Dipole-coupling shift of an ordered monolayer: limits and scaling

Model and result

Identical point dipoles stand normal to the surface on an infinite square lattice of spacing a. We use Gaussian units, in which a polarizability is a volume, and omit images, damping, retardation and non-dipolar interactions. Each molecule responds linearly to its local normal field, with

α(ω) = αe + αv ω0²/(ω0² − ω²).

Here ω0 is the frequency of an isolated adsorbate and αe > 0 its electronic polarizability. The static vibrational polarizability is αv = q²/(μω0²), for dynamic charge q and reduced mass μ.

A dipole p produces the normal field −p/r³ at in-plane distance r. A uniform normal infrared field E drives all dipoles in phase, so p = α(E − Up). Summing over all other sites,

U = Σ 1/r³ = S/a³,  S = 4ζ(3/2)β(3/2) = 9.034,

by Jacobi's two-square theorem, with ζ the Riemann zeta and β the Dirichlet beta function. Setting x = αeU and y = αvU and solving for p gives

p/E = αe/(1 + x) + [αv/(1 + x)²] ω0²/(Ω² − ω²),

Ω² = ω0²(1 + g),  g = y/(1 + x).  (1)

The pole Ω is the infrared-active mode. Its shift Δ = Ω − ω0 is positive, because the neighbours' field opposes each dipole and adds to the restoring force. Electronic screening divides Ω² − ω0² by 1 + x and the oscillator strength per molecule by (1 + x)².

Dimensional analysis

The four parameters ω0, αe, αv and a involve two dimensions, time and length, so Ω/ω0 depends on two pure numbers, x and y. Doubling a while multiplying both polarizabilities by 8 leaves Ω unchanged. Changing μ at fixed q and force constant μω0² leaves x and y unchanged, so Δ ∝ μ^(−1/2). We place a crossover where the two terms of 1 + g, or of 1 + x, are equal.

Vibrational polarizability and bare frequency

Expanding the square root of (1) gives

g ≪ 1:  Δ = (ω0 g/2)(1 − g/4 + …),
g ≫ 1:  Ω = ω0 √g [1 + 1/(2g) + …].

The shift thus passes from linear to square-root growth in αv, with the crossover at αv = αe + 1/U.

Equivalently, Ω² = ω0² + ωd², where ωd² = q²U/[μ(1 + x)]. At fixed q and μ, a stiff bond has Δ ≈ ωd²/(2ω0) and a soft bond has Ω ≈ ωd. The crossover is ω0 = ωd.

Electronic polarizability

The geometric series gives

x ≪ 1:  g = y(1 − x + …),
x ≫ 1:  g = (αv/αe)(1 − 1/x + …).

Strong screening removes U from the leading term. The crossover x = 1 lies at the spacing ac = (Sαe)^(1/3).

Spacing

For a dilute layer, combining the small-g and small-x series gives

Δ = (ω0 y/2)(1 − x − y/4 + …),  (2)

whose leading term scales as 1/a³. Since 1 + g = (1 + x + y)/(1 + x), the singularity nearest to U = 0 is at x + y = −1, so this series in U converges for x + y < 1.

For a dense layer, the large-x series gives saturation:

Ω = Ω∞ {1 − αv/[2(αe + αv)x] + …},  Ω∞ = ω0 √(1 + αv/αe).

Between these limits, multiply d ln Δ/d ln g = (1 + ω0/Ω)/2 by d ln g/d ln U = 1/(1 + x) to obtain the local exponent

n = d ln Δ/d ln U = (1 + ω0/Ω)/[2(1 + x)].  (3)

It falls from 1 towards 0 as U grows.

Stability cuts off the large regimes

Consider static dipoles ±p in a checkerboard. Sites of like sign form a square lattice of spacing a√2 and contribute U/2^(3/2). The signed sum is therefore 2U/2^(3/2) − U = −(1 − 1/√2)U, and the energy per molecule is

(p²/2)[1/(αe + αv) − (1 − 1/√2)U].

A stable layer needs this to be positive, which requires

x + y < 2 + √2.  (4)

Hence g < 2 + √2, and the ratio g/(αv/αe) = x/(1 + x) stays below 0.773. A stable layer can pass either crossover, but reaches neither asymptote.

Numbers for a model of c(2×2) CO on Cu(100)

Frequencies are quoted as wavenumbers, ω/(2πc). We assume a square substrate mesh of side b = 2.5 Å, ω0 = 2050 cm⁻¹, αe = 2.5 Å³ and αv = 0.25 Å³. The results below belong to this model.

The coverage is θ = (b/a)², so U ∝ θ^(3/2). The c(2×2) layer has θ = 1/2 and a = b√2 = 3.54 Å, giving U = 0.204 Å⁻³, x = 0.511, y = 0.0511 and g = 0.0338. Then

Ω = 2084 cm⁻¹,  Δ = 34.4 cm⁻¹.

Screening leaves a fraction 0.438 of the oscillator strength. The layer lies on the small side of both crossovers: g = 1 needs αv = 7.39 Å³, and x = 1 needs a = 2.83 Å. Condition (4) requires a > 1.94 Å, which every square layer in the table meets. Shifts are in cm⁻¹.

θ | x | Δ from (1) | leading term of (2) | with first correction
1/8 | 0.0639 | 6.1 | 6.5 | 6.1
1/4 | 0.181 | 15.6 | 18.5 | 15.1
1/2 | 0.511 | 34.4 | 52.4 | 24.9
1 | 1.45 | 59.7 | 148.2 | -71.3

The last row lies outside the convergence range of (2), and its corrected value has the wrong sign.

The shift from (1) rises steadily with coverage, while the leading term of (2) overshoots it and the corrected form bends over and turns negative. The curves treat θ as continuous for a square layer, with b = 2.5 Å, ω0 = 2050 cm⁻¹, αe = 2.5 Å³ and αv = 0.25 Å³ held fixed. Both approximations are already poor at c(2×2), although the series converges up to θ = 0.73, where x + y = 1.

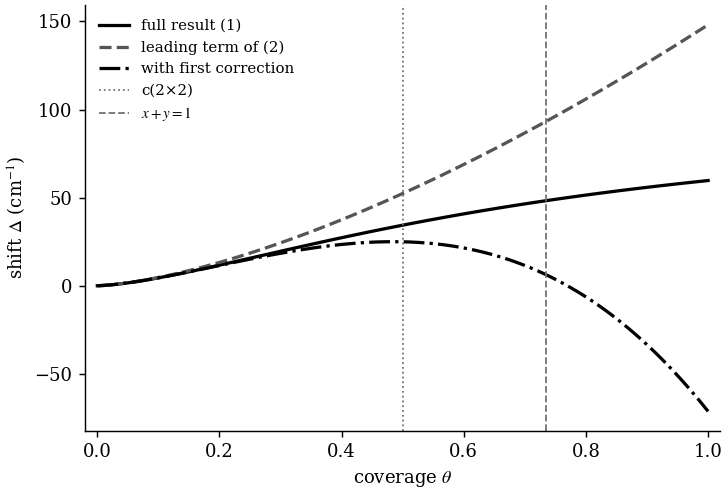

At c(2×2), equation (3) gives n = 0.656, so the local coverage exponent 3n/2 is 0.985, against the dilute value 3/2. Finally, let b follow the linear expansion of bulk Cu, λ = 16.5 ppm/K at 293 K (compiled value, Kaye and Laby). For a commensurate layer with ω0, αe and αv fixed, d ln U/dT = −3λ, so

dΔ/dT = −3λnΔ = −0.0011 cm⁻¹/K.